Dear colleague,

When you sweep an anisotropic XY ring slowly through its Ising line and count the kinks, the count varies from shot to shot. Here I derive its distribution and show that its cumulants scale as the inverse square root of the ramp time, with ratios that are pure numbers.

## Premises

Take a closed ring of $N$ spins 1/2, with $N$ even, evolving unitarily under

$$H=-J\sum_{j=1}^{N}\left[\frac{1+\gamma}{2}\sigma^x_j\sigma^x_{j+1}+\frac{1-\gamma}{2}\sigma^y_j\sigma^y_{j+1}+g\,\sigma^z_j\right].$$

The $\sigma$ are Pauli matrices, $J>0$ is the coupling, $g$ the dimensionless field and $0<\gamma\le1$ the anisotropy. You start at $t\to-\infty$ with all spins along $+z$, the ground state for $g\to+\infty$, and run two legs:

1. At fixed $\gamma=\gamma_0$, lower the field as $g=-t/\tau_Q$ until it vanishes at $t=0$.
2. At $g=0$, raise $\gamma$ linearly from $\gamma_0$ to 1 in a further time $\tau_Q$.

You then measure every $\sigma^x_j$ and record the number of kinks, that is, of antiparallel neighbours:

$$K=\frac12\sum_{j=1}^{N}\left(1-\sigma^x_j\sigma^x_{j+1}\right).$$

The second leg makes the final Hamiltonian equal to $J(2{K}-N)$, so counting kinks measures the final energy. I express the slowness of the ramp by

$$A=\frac{2\pi J\gamma_0^2\tau_Q}{\hbar}.$$

The first four steps hold for finite $N$ and $A$. The last takes $N\to\infty$ first and then $A\to\infty$ at fixed $\gamma_0$.

## Step 1. The ring splits into two-level systems

Introduce fermions by the Jordan–Wigner transformation,

$$\sigma^z_j=1-2c_j^\dagger c_j,\qquad \sigma^x_j=(c_j^\dagger+c_j)\prod_{l<j}\sigma^z_l,\qquad \sigma^y_j=i(c_j^\dagger-c_j)\prod_{l<j}\sigma^z_l .$$

On neighbouring sites the strings cancel except for one factor $\sigma^z_j$, which gives

$$\sigma^x_j\sigma^x_{j+1}=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}),\qquad \sigma^y_j\sigma^y_{j+1}=-(c_j^\dagger+c_j)(c_{j+1}^\dagger-c_{j+1}).$$

Adding these with their weights yields

$$H=-J\sum_j\left[\left(c_j^\dagger c_{j+1}+\gamma\,c_j^\dagger c_{j+1}^\dagger+\text{h.c.}\right)+g\,(1-2c_j^\dagger c_j)\right].$$

On the bond that closes the ring, the string supplies an extra factor $-\mathcal P$, where $\mathcal P=\prod_j\sigma^z_j$. This parity commutes with $H$ and equals $+1$ in your initial state, so $c_{N+1}=-c_1$. The allowed wave numbers are therefore $\pm k$, with $k=(2l-1)\pi/N$ and $l=1,\dots,N/2$.

Substitute $c_j=e^{-i\pi/4}N^{-1/2}\sum_k e^{ikj}c_k$, summing over both signs of $k$. With $n_k=c_k^\dagger c_k$ and $\sum_{k>0}\cos k=0$,

$$H=2{J}\sum_{k>0}\left[(g-\cos k)(n_k+n_{-k}-1)+\gamma\sin k\,\left(c_k^\dagger c_{-k}^\dagger+c_{-k}c_k\right)\right].$$

Terms with different $k$ commute, and each creates or removes the fermions $k$ and $-k$ together. The initial state is the fermion vacuum, so each pair stays in the space spanned by $c_k^\dagger c_{-k}^\dagger|0\rangle$ and $|0\rangle$. With Pauli matrices $X$ and $Z$ in that ordered basis, its Hamiltonian is

$$h_k=2{J}\left[(g-\cos k)Z+\gamma\sin k\,X\right]=2Jr_k\,(\cos\theta_k\,Z+\sin\theta_k\,X),\tag{1}$$

where $r_k=\sqrt{(g-\cos k)^2+\gamma^2\sin^2k}$ and $0<\theta_k<\pi$. The levels are $\pm2Jr_k$. Their gap closes at $g=1$ for $k\to0$: this is the Ising line, which the first leg crosses. Every pair starts in its lower level, and the state remains a product over $k>0$.

## Step 2. The count is a sum of independent trials

At the end of the ramp $g=0$ and $\gamma=1$, so $r_k=1$. Then $h_k=2{J}(2\Pi_k-1)$, where $\Pi_k$ projects on the upper level. Summing over the $N/2$ pairs and comparing with $H=J(2{K}-N)$ gives

$$K=2\sum_{k>0}\Pi_k .$$

The projectors commute and have eigenvalues 0 and 1. In a product state their outcomes are independent Bernoulli variables, with success probabilities $p_k=\langle\Pi_k\rangle$. Each success contributes two kinks. Thus $K$ is even, and the number of kink pairs $M=K/2$ follows the Poisson-binomial law

$$\text{Prob}(M)=\sum_{|\mathcal S|=M}\ \prod_{k\in\mathcal S}p_k\prod_{k\notin\mathcal S}(1-p_k),$$

where $\mathcal S$ runs over the sets of $M$ positive wave numbers.

Define the cumulants $\kappa_n$ of the kink number by $\ln\langle e^{uK}\rangle=\sum_{n\ge1}\kappa_nu^n/n!$. Independence turns this logarithm into a sum:

$$\ln\langle e^{uK}\rangle=\sum_{k>0}\ln\left[1+p_k\left(e^{2u}-1\right)\right].\tag{2}$$

The first three derivatives at $u=0$ give, for each pair, $2p_k$, $4p_k(1-p_k)$ and $8p_k(1-p_k)(1-2p_k)$. In terms of the power sums $S_m=\sum_{k>0}p_k^m$,

$$\kappa_1=2S_1,\qquad \kappa_2=4(S_1-S_2),\qquad \kappa_3=8(S_1-3S_2+2S_3).\tag{3}$$

These are the mean, the variance and the third central moment of your histogram.

## Step 3. Each small wave number makes a Landau–Zener passage

On the first leg, set

$$s=\sqrt{\frac{2{J}}{\hbar\tau_Q}}\,(t+\tau_Q\cos k),\qquad \delta=\gamma_0\sin k\,\sqrt{\frac{2\tau_Q J}{\hbar}} .$$

The Schrödinger equation for (1) becomes

$$i\,\frac{d\psi}{ds}=(-sZ+\delta X)\,\psi .$$

The Landau–Zener theorem states that a system obeying this equation from $s=-\infty$ to $+\infty$, and starting in the lower level, ends in the upper level with probability $e^{-\pi\delta^2}$. Here $\pi\delta^2=A\sin^2k$. The avoided crossing lies at $g=\cos k$, which the first leg passes if $k<\pi/2$. I therefore define

$$q_k=\begin{cases}e^{-A\sin^2k},&k<\pi/2,\\ 0,&k\ge\pi/2.\end{cases}\tag{4}$$

Your sweep stops at $g=0$ and is followed by the second leg, so the difference between $p_k$ and $q_k$ has to be bounded.

## Step 4. Bounding the rest of the ramp

Drop the index $k$. The eigenvectors of (1) are $|+\rangle=(\cos\frac\theta2,\sin\frac\theta2)$ and $|-\rangle=(-\sin\frac\theta2,\cos\frac\theta2)$. Write $\psi=a\,e^{i\Phi/2}|-\rangle+b\,e^{-i\Phi/2}|+\rangle$ with $\dot\Phi=4Jr/\hbar$. The Schrödinger equation gives

$$\dot b=\tfrac12\dot\theta\,e^{i\Phi}a,\qquad \dot a=-\tfrac12\dot\theta\,e^{-i\Phi}b .$$

With $\eta=\hbar\dot\theta/(8Jr)$, the first equation reads $\dot b=-i\eta a\,\frac{d}{dt}e^{i\Phi}$. Integration by parts over any stretch of the ramp yields

$$\Delta b=-i\left[\eta a\,e^{i\Phi}\right]+i\int\left(\dot\eta\,a+\eta\,\dot a\right)e^{i\Phi}\,dt .$$

Suppose that $\theta$ and $|\eta|$ are monotonic on the stretch. Since $|a|\le1$, the boundary terms and the $\dot\eta$ term together contribute at most $2\max|\eta|$. Since $|\dot a|\le|\dot\theta|/2$ and $\theta$ changes by at most $\pi$, the last term contributes at most $(\pi/2)\max|\eta|$. Hence

$$|\Delta b|\le\left(2+\frac\pi2\right)\max|\eta| .$$

Differentiating $\cot\theta=(g-\cos k)/(\gamma\sin k)$ along the two legs gives

$$\eta_{\text{first}}=\frac{\pi\gamma_0^3\sin k}{4Ar^3},\qquad \eta_{\text{second}}=-\frac{\pi\gamma_0^2(1-\gamma_0)\sin k\cos k}{4Ar^3}.$$

I apply the bound to three stretches. On each, $r$ is monotonic and $r\ge\sqrt{\cos^2k+\gamma_0^2\sin^2k}\ge\gamma_0$.

- For $k<\pi/2$, imagine the first leg continued from $g=0$ to $-\infty$. It would end with $|b|=\sqrt{q_k}$, and on the continuation $|\eta|\le\frac{\pi}{4}A^{-1}$.
- For $k\ge\pi/2$, the first leg starts with $b=0$ and has $|\eta|\le\frac{\pi}{4}A^{-1}$ throughout.
- For every $k$, the second leg has $|\eta|\le\pi(1-\gamma_0)/(8\gamma_0A)$.

Adding the third contribution to either of the first two gives, uniformly in $k$,

$$\left|\sqrt{p_k}-\sqrt{q_k}\right|\le\beta,\qquad \beta=\left(2+\frac\pi2\right)\frac{\pi(1+\gamma_0)}{8\gamma_0A}.$$

It follows that

$$\sum_{k>0}|p_k-q_k|\le D,\qquad D=\sum_{k>0}\left(2\beta\sqrt{q_k}+\beta^2\right).\tag{5}$$

## Step 5. The slow-ramp limit

The wave numbers are spaced by $2\pi/N$, so for $N\to\infty$ a sum over $k>0$ becomes $(N/2\pi)\int_0^\pi dk$. Put $x=k\sqrt A$. At fixed $x$ and $A\to\infty$, both $q_k$ and $p_k$ tend to the Gaussian $e^{-x^2}=e^{-Ak^2}$. The inequality $\sin k\ge2k/\pi$ on $[0,\pi/2]$ gives $q_k\le e^{-4x^2/\pi^2}$, so dominated convergence allows the limit under the integral:

$$\sum_{k>0}q_k^m\simeq\frac{N}{2\pi\sqrt A}\int_0^\infty e^{-mx^2}dx=\frac{N}{4\sqrt{\pi mA}} .$$

Here $\simeq$ means that the ratio of the two sides tends to 1.

The same formula with $m=1/2$, together with $\beta\propto1/A$, shows that $D$ is of order $NA^{-3/2}$. Because $|p_k^m-q_k^m|\le m|p_k-q_k|$ for integer $m\ge1$, replacing $q_k$ by $p_k$ changes each power sum by a relative amount of order $1/A$ at most. Therefore

$$S_m\simeq\frac{\bar K}{2\sqrt m},\qquad \bar K=\frac{N}{2\sqrt{\pi A}}=\frac{N}{2\pi\gamma_0}\sqrt{\frac{\hbar}{2\tau_Q J}} .$$

Expand the logarithm in (2) for $|e^{2u}-1|<1$ and insert these sums:

$$\ln\langle e^{uK}\rangle=-\sum_{m\ge1}\frac{(1-e^{2u})^m}{m}\,S_m\simeq-\frac{\bar K}{2}\,\mathrm{Li}_{3/2}\!\left(1-e^{2u}\right),$$

with the polylogarithm $\mathrm{Li}_{3/2}(z)=\sum_{m\ge1}z^m/m^{3/2}$. The parameters enter through the single prefactor $\bar K$. The leading term of every cumulant is thus a pure number times $\bar K\propto N\gamma_0^{-1}\tau_Q^{-1/2}$. In particular, (3) gives

$$\boxed{\ \kappa_1\simeq\bar K,\qquad \kappa_2\simeq(2-\sqrt2)\,\kappa_1,\qquad \kappa_3\simeq4\left(1-\frac{3}{\sqrt2}+\frac{2}{\sqrt3}\right)\kappa_1\ }\tag{6}$$

The two ratios are 0.586 and 0.134, whatever the values of $J$ and $\gamma_0$. A Poisson law has all its cumulants equal, so your kink count is sub-Poissonian: its variance is below its mean. If you histogram the pair number $M$ instead, divide $\kappa_n$ by $2^n$; the ratio of variance to mean is then $1-1/\sqrt2$.

## A numerical illustration

Take a model ring of $N$ = 1000 spins with an assumed coupling $J/h$ = 1 MHz, where $h=2\pi\hbar$, and an assumed anisotropy $\gamma_0$ = 0.5. A ramp time $\tau_Q$ = 80 µs gives $A$ = 790, $\beta$ = 0.00533 and $D$ = 0.0899.

The table compares the limit (6) with the finite sums (3), evaluated with $q_k$ in place of $p_k$. For $n\le3$, the $n$th single-pair cumulant has a slope of magnitude at most $2^n$ on $0\le p_k\le1$. By (5), the true cumulant $\kappa_n$ of this ring therefore lies within $2^nD$ of its finite sum.

| Cumulant | Limit (6) | Finite sum | Bound on the error of the sum |
|---|---|---|---|
| $\kappa_1$ | 10.039 | 10.042 | 0.18 |
| $\kappa_2$ | 5.881 | 5.885 | 0.36 |
| $\kappa_3$ | 1.340 | 1.345 | 0.72 |

On this ring you should find a mean of about 10.0 kinks per shot with a standard deviation of about 2.4, against 3.2 for a Poisson count of the same mean. With the error bounds included, the ratio of variance to mean lies between 0.54 and 0.63, below the Poisson value of 1.

The ramp time $\tau_Q$ is varied in the figure at fixed $N$ = 1000, $J/h$ = 1 MHz and $\gamma_0$ = 0.5, to compare the limit (6) with the finite sums (3), again evaluated with $q_k$ in place of $p_k$. On logarithmic axes the limits are parallel lines of slope $-1/2$, and the sums follow them closely. A slower ramp thus gives you fewer kinks, while the variance and the third cumulant stay near 0.586 and 0.134 times the mean.

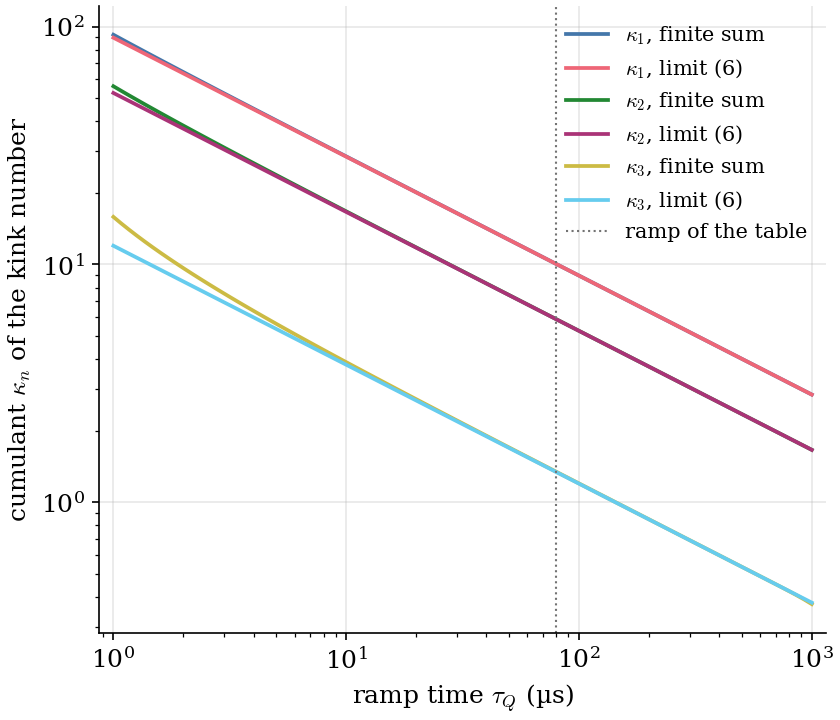

